# Is the gap of biased Bernal bilayer graphene equal to the energy difference between its layers?

My transistor channel is Bernal bilayer graphene between two gates. The gates set an electron energy difference $U=$ 100 meV between the layers, with the screening charge already included. At the K point I find the two middle bands separated by $U$. Is that the band gap? And can I make the gap as large as I like by raising $U$?

---

## Answer

No to both. In the minimal four-band model the band edges lie on a ring around K, and the gap is

$$E_g=\frac{|U|\,g_1}{\sqrt{U^2+g_1^2}},$$

where $g_1$ is the hopping between the two atoms that sit on top of each other (the dimer). With an assumed $g_1=$ 400 meV, your $U$ gives $E_g=$ 97.0 meV. For growing $|U|$ the gap approaches $g_1$ from below.

The plot below shows the band gap and the separation of the middle bands at K against $U$, with $g_1$ held at 400 meV. At your $U$ the two curves still lie close together. At larger $U$ the separation at K keeps rising in a straight line, while the gap bends away from it and stays below $g_1$.

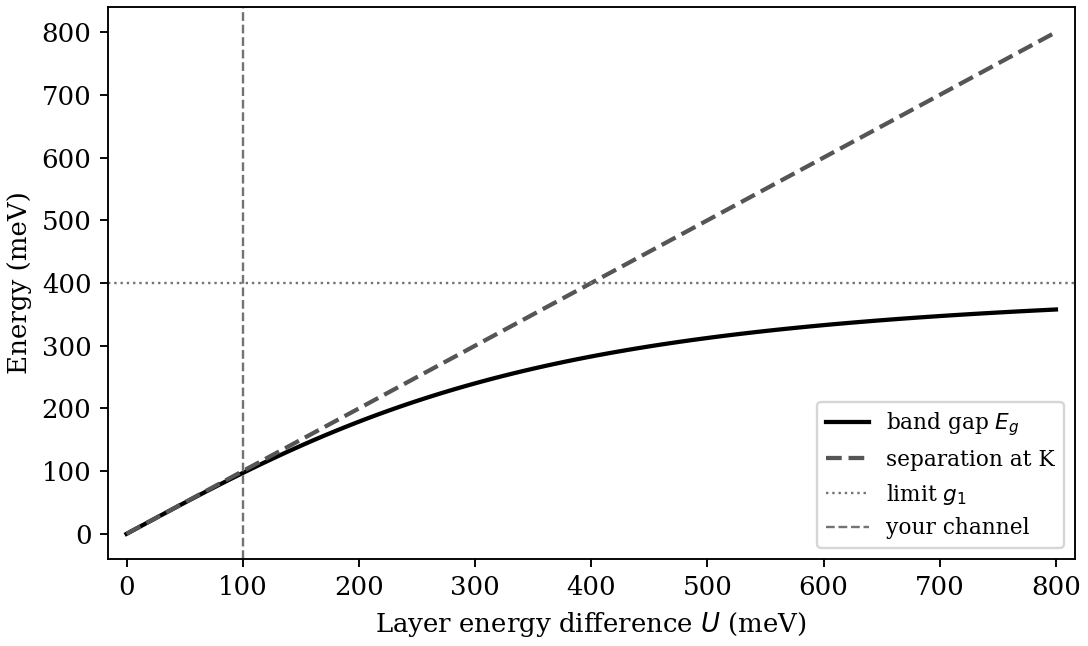

The five problems below build this up from the Hamiltonian.

**Model and conventions.** The basis order is $(A_1,B_1,A_2,B_2)$, where the index is the layer and $B_1$, $A_2$ form the dimer. Momentum $\mathbf p$ is measured from K, $p=|\mathbf p|$ and $\pi=p_x+ip_y$. Energy zero lies midway between the two layer energies. The model keeps the in-plane velocity $v>0$, the dimer hopping $g_1>0$ and the layer energies $\pm U/2$, with $U\neq0$. All other hoppings, spin terms and differences between the sites of one layer are set to zero:

$$H=\begin{pmatrix}U/2&v\pi^\dagger&0&0\\ v\pi&U/2&g_1&0\\ 0&g_1&-U/2&v\pi^\dagger\\ 0&0&v\pi&-U/2\end{pmatrix}.$$

I write $\varepsilon=vp$ for the in-plane energy scale.

### Problem 1: From the matrix to the bands

*Find the four energies as functions of $\varepsilon$.*

**Solution.** Put $a=U/2-E$ and $b=-U/2-E$. The matrix $H-E$ is tridiagonal, so a term of its determinant contains either both entries $g_1$ or neither.

- Without $g_1$, the two layer blocks contribute $(a^2-\varepsilon^2)(b^2-\varepsilon^2)$.
- With both entries $g_1$, the corner entries $a$ and $b$ remain, and the exchange of two columns gives a minus sign: $-g_1^2ab$.

The energies therefore obey

$$(a^2-\varepsilon^2)(b^2-\varepsilon^2)-g_1^2ab=0.$$

Now insert $ab=E^2-U^2/4$ and $a^2+b^2=2E^2+U^2/2$. The result is a quadratic equation in $E^2$:

$$E^4-2ME^2+C=0,$$

$$M=\frac{g_1^2}{2}+\frac{U^2}{4}+\varepsilon^2,\qquad C=\left(\varepsilon^2-\frac{U^2}{4}\right)^2+\frac{g_1^2U^2}{4}.$$

Subtracting $C$ from $M^2$ cancels the terms in $\varepsilon^4$, $U^4$ and $g_1^2U^2$, which leaves

$$M^2-C=\frac{g_1^4}{4}+\varepsilon^2(g_1^2+U^2).$$

Hence

$$\boxed{E_\pm^2=\frac{g_1^2}{2}+\frac{U^2}{4}+\varepsilon^2\pm\sqrt{\frac{g_1^4}{4}+\varepsilon^2(g_1^2+U^2)}}$$

Three facts follow:

1. The energies come in pairs $\pm E$, so the valence bands mirror the conduction bands.
2. The product $E_+^2E_-^2=C$ is positive, so no band reaches $E=0$.
3. The bands depend on $p$ and not on the direction of $\mathbf p$. The other valley, where $\pi$ is replaced by $-\pi^\dagger$, has the same bands.

With $E_-$ denoting the positive root, the gap for a Fermi level at midgap is $E_g=2\min E_-$.

### Problem 2: Why K is not the band edge

*Find the separation of the middle bands at K, and decide whether the conduction band rises or falls as one leaves K.*

**Solution.** At $\varepsilon=0$ the square root equals $g_1^2/2$, so $E_-=|U|/2$. The middle bands are separated by $|U|$, as you found.

To first order in $\varepsilon^2$, the square root is $g_1^2/2+\varepsilon^2(g_1^2+U^2)/g_1^2$. Therefore

$$E_-^2\simeq\frac{U^2}{4}-\frac{U^2}{g_1^2}\varepsilon^2,\qquad E_-\simeq\frac{|U|}{2}-\frac{|U|}{g_1^2}\varepsilon^2.$$

The conduction band falls. K is a local maximum of this band, and by mirror symmetry a local minimum of the valence band.

Perturbation theory shows where the minus sign comes from. Take $U>0$. At K the conduction state sits on $A_1$ with energy $U/2$. The in-plane hopping connects it to $B_1$, which belongs to the dimer block

$$D=\begin{pmatrix}U/2&g_1\\g_1&-U/2\end{pmatrix}.$$

The second-order shift is $\varepsilon^2$ times the $B_1B_1$ element of $(U/2-D)^{-1}$:

$$\left[\begin{pmatrix}0&-g_1\\-g_1&U\end{pmatrix}^{-1}\right]_{B_1B_1}=-\frac{U}{g_1^2}.$$

This reproduces the coefficient above. The dimer has one level above $U/2$ and one below it, at $\pm\sqrt{g_1^2+U^2/4}$. They push the $A_1$ state in opposite directions. At $U=0$ the two pushes cancel; for $U>0$ the downward push from the upper level wins.

### Problem 3: The ring and the gap

*Minimise $E_-$ over all momenta.*

**Solution.** Let $W^2=g_1^2+U^2$, and use the square root itself as the variable:

$$s=\sqrt{\frac{g_1^4}{4}+\varepsilon^2W^2},\qquad \varepsilon^2=\frac{s^2-g_1^4/4}{W^2}.$$

Inserting this into $E_-^2$ gives a quadratic function of $s$:

$$E_-^2=\frac{s^2}{W^2}-s+\frac{g_1^2}{2}+\frac{U^2}{4}-\frac{g_1^4}{4W^2}.$$

Completing the square subtracts $W^2/4$ from the constant part. What remains there is

$$\frac{g_1^2}{4}-\frac{g_1^4}{4W^2}=\frac{g_1^2U^2}{4W^2},$$

and so

$$E_-^2=\frac{\left(s-W^2/2\right)^2}{W^2}+\frac{g_1^2U^2}{4W^2}.$$

As $p$ runs from zero to infinity, $s$ increases from $g_1^2/2$ to infinity. It passes $W^2/2$ once, because $W^2>g_1^2$. There the square vanishes, and this is the global minimum of the band. Twice its energy is the gap:

$$\boxed{E_g=\frac{|U|\,g_1}{\sqrt{U^2+g_1^2}}}$$

Setting $s=W^2/2$ gives the location:

$$\varepsilon_0^2=\frac{W^4-g_1^4}{4W^2},\qquad \boxed{vp_0=\frac{|U|}{2}\sqrt{\frac{2g_1^2+U^2}{g_1^2+U^2}}}$$

The minimum is a circle of radius $p_0$ around K. The valence band has its maximum on the same circle, so the gap is direct in momentum. The velocity $v$ sets the radius of the circle but drops out of the gap.

### Problem 4: Small bias, large bias and the inverse question

*Find the limits of $E_g$, its response to a change of $U$, and the $U$ that a wanted gap requires.*

**Solution.** Squaring and inverting the gap formula gives

$$\frac1{E_g^2}=\frac1{U^2}+\frac1{g_1^2}.$$

Both terms on the right are positive, so $E_g$ is smaller than $|U|$ and smaller than $g_1$. The limits are

$$E_g\simeq|U|\left(1-\frac{U^2}{2g_1^2}\right)\quad(|U|\ll g_1),\qquad E_g\to g_1\quad(|U|\to\infty).$$

The response to a change of the layer energy difference is

$$\frac{dE_g}{d|U|}=\frac{g_1^3}{(U^2+g_1^2)^{3/2}}.$$

It starts at 1 and decreases towards zero, which is the saturation. Solving for $|U|$ answers the inverse question:

$$|U|=\frac{E_g\,g_1}{\sqrt{g_1^2-E_g^2}},\qquad E_g<g_1.$$

The required $|U|$ diverges as the wanted gap approaches $g_1$. In units of $g_1$, the formulas give:

| $\lvert U\rvert/g_1$ | $E_g/g_1$ | $vp_0/g_1$ | $dE_g/d\lvert U\rvert$ |
|---|---|---|---|
| 1/4 | 0.243 | 0.174 | 0.913 |
| 1 | 0.707 | 0.612 | 0.354 |
| 2 | 0.894 | 1.10 | 0.0894 |
| 4 | 0.970 | 2.06 | 0.0143 |

The gap levels off while the ring keeps growing.

### Problem 5: Your channel

*Apply the results to $U=$ 100 meV. Use the assumed $g_1=$ 400 meV from above and an assumed velocity $v=$ 10⁶ m/s.*

**Solution.** The gap is

$E_g=|U|g_1/\sqrt{U^2+g_1^2}=$ **97.0 meV**.

This is 2.99 meV less than the separation at K. By symmetry each band contributes half of the difference: the conduction band at K lies 1.49 meV above its minimum on the ring.

For the ring, the formula of Problem 3 gives $vp_0=$ 69.7 meV. Its radius in wavevector is

$k_0=vp_0/(\hbar v)=$ 0.106 nm⁻¹.

As a check, put this $p_0$ into the original four-by-four matrix and diagonalise it numerically. The two middle levels are then separated by 97.0 meV, in agreement with the gap formula.

At this working point $dE_g/d|U|=$ 0.913, so raising $U$ by a further 1 meV opens the gap by about 0.913 meV. If you need the gap itself to be 100 meV, the inverse formula asks for $|U|=$ 103 meV.

These numbers belong to the model with the assumed $g_1$ and $v$. A different $g_1$ changes the gap through the boxed formula; a different $v$ rescales $k_0$ as $1/v$ and leaves the gap unchanged.